# How long must a XeF₂ purge last? Inferring volume and pumping speed from a decay and a steady flow

A silicon etch chamber works in pulses: a dose of XeF₂, then a purge. This guide infers the chamber's gas volume $V$, its volumetric pumping speed $S$ and the pressure $p_0$ at the start of a purge from pressure readings. It then predicts the purge time for a given residual pressure, with its uncertainty. At each **Predict**, stop and write down your answer before reading on.

## 1. The data

The data below are made for this exercise and rounded as instrument readings are. They describe a model chamber with no exposed silicon, so that no XeF₂ is consumed by etching.

**Run A, purge.** The XeF₂ inlet closes at $t=0$ and the pump stays open. A gauge reads the partial pressure of XeF₂:

| Time (s) | Reading (Pa) |
|---|---|
| 0.40 | 41.9 |
| 0.80 | 20.6 |
| 1.2 | 11.0 |
| 1.6 | 5.41 |
| 2.0 | 2.93 |
| 2.4 | 1.46 |

**Run B, steady flow.** With a constant XeF₂ throughput $Q$ = 0.800 Pa m³/s, referred to the chamber temperature, the same gauge settles at $p_s$ = 39.6 Pa.

**Errors.** A reading equals $g$ times the true pressure, apart from random error. The logarithm of each reading has an independent normal random error of standard deviation $\sigma$ = 0.03, rounding included. The calibration factor $g$ is the same for all readings; $\ln g$ has mean zero and standard deviation $u_g$ = 0.04. The error of $\ln Q$ has mean zero and standard deviation $u_Q$ = 0.02. These three sources are independent, and the times are taken as free of error.

**Target.** The next step may begin when the true XeF₂ pressure has fallen to $p_{\rm tol}$ = 0.01 Pa.

## 2. The model

Let XeF₂ be an ideal gas at constant temperature $T$, mixed so well that its partial pressure $p$ is uniform. The chamber then holds $N=pV/(k_BT)$ molecules. A pump of constant speed $S$ removes gas volume at the rate $S$, hence molecules at the rate $Sp/(k_BT)$. The walls neither release nor absorb XeF₂.

**Predict:** what equation does $p$ obey once the inlet is closed?

The number of molecules changes through pumping alone, so

$$V\frac{dp}{dt}=-Sp .$$

Separate the variables and integrate from $p_0$ at $t=0$ to $p_{\rm tol}$:

$$t_{\rm tol}=\frac{V}{S}\int_{p_{\rm tol}}^{p_0}\frac{dp}{p}=\tau\ln\frac{p_0}{p_{\rm tol}},\qquad \tau=\frac{V}{S}.$$

The pressure follows $p=p_0e^{-t/\tau}$. Each further decade of purity costs $\tau\ln 10$, which is 2.303 $V/S$.

**Predict:** can Run A alone give both $V$ and $S$?

It cannot. Doubling both leaves $\tau$, and with it the whole curve, unchanged. Run B breaks this tie: in steady flow the supply equals the removal, $Q=Sp$, which gives $S$.

## 3. From readings to the decay time

Write $y_i=\ln(p_i/1\,\text{Pa})$ for the readings of Run A. The model makes $y$ a straight line in $t$ with slope $b=-1/\tau$.

**Predict:** how does the unknown calibration factor $g$ change this line?

It adds $\ln g$ to every $y_i$. The line shifts vertically and its slope stays the same, so $\tau$ is free of the calibration error.

Let $\bar t$ and $\bar y$ be the means over the $n=6$ readings, and let $d_i=t_i-\bar t$. The errors of the $y_i$ have equal variance, so fit $y=c+b(t-\bar t)$ by minimising

$$\sum_i (y_i-c-b\,d_i)^2 .$$

Since $\sum_i d_i=0$, setting the derivatives with respect to $c$ and $b$ to zero gives

$$c=\bar y,\qquad b=\frac{\sum_i d_i y_i}{D},\qquad D=\sum_i d_i^2 .$$

The readings yield $b$ = −1.667 s⁻¹, hence

$$\tau=-\frac1b .$$

Its value is $\tau$ = 0.600 s. One decade of purity therefore costs 1.38 s.

**Do the readings fit a single exponential?** Divide the minimum sum of squares by $\sigma^2$. For normal errors and a correct model, this quantity has expectation $n-2=4$ and standard deviation $\sqrt{2(n-2)}$, which is 2.83. Here it is 2.92, within one standard deviation of its expectation. This test gives no reason to reject the exponential over the measured interval.

## 4. The error of the decay time

**Predict:** if the same number of readings is spread over twice the time span, with $\sigma$ unchanged, what happens to the error of the slope?

The slope is a weighted sum of the $y_i$ with weights $d_i/D$. Independent errors add in variance:

$$u_b^2=\sigma^2\sum_i\frac{d_i^2}{D^2}=\frac{\sigma^2}{D}.$$

Stretching all time intervals by two multiplies $D$ by four, so $u_b$ halves.

For small errors, $\tau=-1/b$ gives $\delta\tau=\delta b/b^2=\tau^2\delta b$. Therefore

$$u_\tau=\frac{\tau^2\sigma}{\sqrt D}.$$

The result is $u_\tau$ = 0.0064 s, or 1.1 % of $\tau$.

## 5. Pumping speed and volume

Run B gives the true steady pressure as $p_s/g$. Thus

$$S=\frac{gQ}{p_s},\qquad V=S\tau=\frac{gQ\tau}{p_s}.$$

With the central value $g=1$, the estimates are

- $S$ = 0.0202 m³/s,
- $V$ = 0.0121 m³.

**Predict:** which of the two has the larger relative error?

Taking logarithms turns the products into sums. The random error of the steady reading is independent of those of the purge readings, and $\tau$ does not depend on $g$, so to first order

$$\left(\frac{u_S}{S}\right)^2=u_Q^2+\sigma^2+u_g^2,\qquad
\left(\frac{u_V}{V}\right)^2=\left(\frac{u_S}{S}\right)^2+\left(\frac{u_\tau}{\tau}\right)^2 .$$

The volume has the larger relative error because it inherits the error of $S$ and adds that of $\tau$. The relative standard uncertainties are 5.4 % for $S$ and 5.5 % for $V$. Calibration supplies 53 % of the variance of $\ln V$.

The two estimates share most of their errors. Computing $u_\tau$ from $\tau=V/S$ as if $V$ and $S$ were independent would count these shared errors again, although they cancel in the ratio.

## 6. The starting pressure

Extending the fitted line back to $t=0$ and correcting for calibration gives

$$\ln\frac{p_0}{1\,\text{Pa}}=\bar y+\frac{\bar t}{\tau}-\ln g .$$

At $g=1$ this is $p_0$ = 80.2 Pa.

**Predict:** are the errors of $\bar y$ and $b$ correlated?

The mean has weights $1/n$ and the slope has weights $d_i/D$. Their covariance is $\sigma^2\sum_i d_i/(nD)=0$. The variances of the three terms therefore add, with $1/\tau=-b$:

$$\left(\frac{u_{p_0}}{p_0}\right)^2=\sigma^2\left(\frac1n+\frac{\bar t^{\,2}}{D}\right)+u_g^2 .$$

The relative standard uncertainty of $p_0$ is 4.9 %.

## 7. The purge time and its error

Insert $p_0$ into the logarithmic law:

$$t_{\rm tol}=\tau\ln\frac{p_0}{p_{\rm tol}}
=\bar t+\tau\left(\bar y-\ln\frac{p_{\rm tol}}{1\,\text{Pa}}-\ln g\right).$$

The central estimate is $t_{\rm tol}$ = 5.39 s, covering 3.90 decades of pressure.

**Predict:** may the errors of $p_0$ and $\tau$ be combined as independent ones?

They may not, because both contain the slope error. The second form above avoids this difficulty: $\bar y$, $\tau$ and $\ln g$ have mutually uncorrelated errors to first order. At $g=1$, the factor multiplying $\delta\tau$ is $(t_{\rm tol}-\bar t)/\tau$. Hence

$$u_t^2=\tau^2\left[\sigma^2\left(\frac1n+\frac{(t_{\rm tol}-\bar t)^2}{D}\right)+u_g^2\right].$$

This gives $u_t$ = 0.050 s. A purge lengthened by two standard uncertainties lasts 5.49 s.

The term with $(t_{\rm tol}-\bar t)^2$ is the price of extrapolation: a slope error displaces the line in proportion to the distance from the mean time of the readings.

## 8. What the extrapolation demands of the walls

The target lies below the last reading, so the prediction requires the premises of Section 2 to hold down to $p_{\rm tol}$.

**Predict:** suppose the walls released XeF₂ at a constant throughput $q$. Which values of $q$ would put the target out of reach?

The balance becomes $V\,dp/dt=q-Sp$, with the solution

$$p(t)=\frac qS+\left(p_0-\frac qS\right)e^{-t/\tau}.$$

For $p_0>p_{\rm tol}$, the target is never reached if $q/S\ge p_{\rm tol}$. With the inferred $S$, this threshold is $q$ = 2.0 × 10⁻⁴ Pa m³/s.

The plot below shows the readings of Run A and the pressure $p(t)$ without wall release and with $q$ at this threshold, both for $g=1$, $\tau$ = 0.600 s and $p_0$ = 80.2 Pa. Over the measured interval the two curves nearly coincide, so these readings could hardly reveal such a release. Later they separate: without release the pressure crosses $p_{\rm tol}$ at $t_{\rm tol}$, while at the threshold it levels off towards $p_{\rm tol}$ and never reaches it.

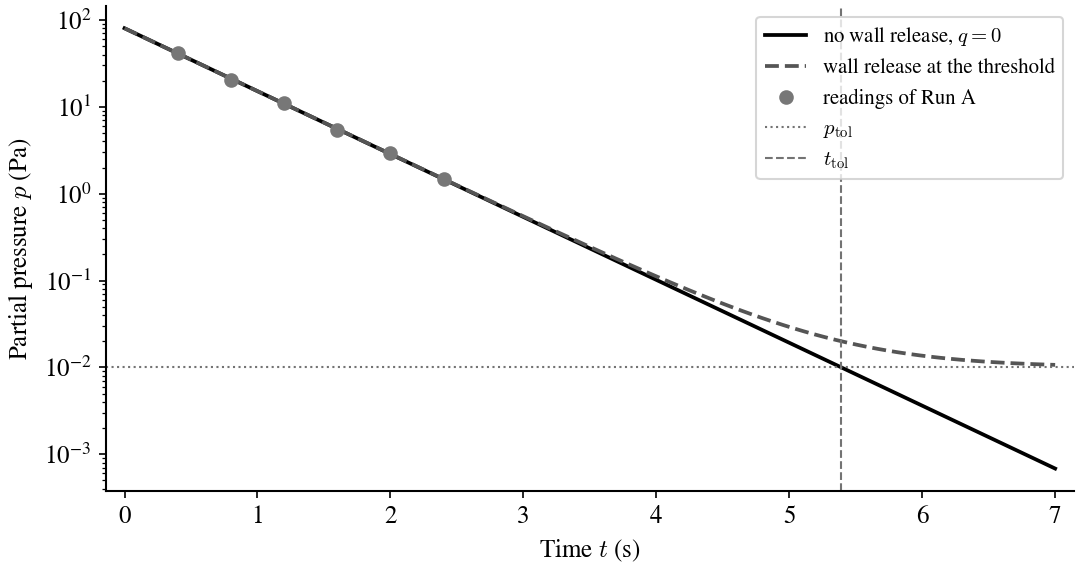

## 9. Try it yourself

The target is lowered by a factor of 100, with all premises unchanged. Find the extra purge time, its uncertainty and the uncertainty of the new total.

**Solution.** Subtracting the two purge times removes $\bar y$ and $\ln g$:

$$\Delta t=\tau\ln 100,\qquad u_{\Delta t}=u_\tau\ln 100 .$$

The extra time is 2.76 s with a standard uncertainty of 0.030 s. The new total is 8.15 s.

For its uncertainty, put the new total into the formula for $u_t$ in Section 7. The result is 0.077 s. Adding the variances of the old total and the extra time would give the smaller value 0.058 s. That sum misses a positive covariance: an error that makes $\tau$ too long lengthens both parts of the purge.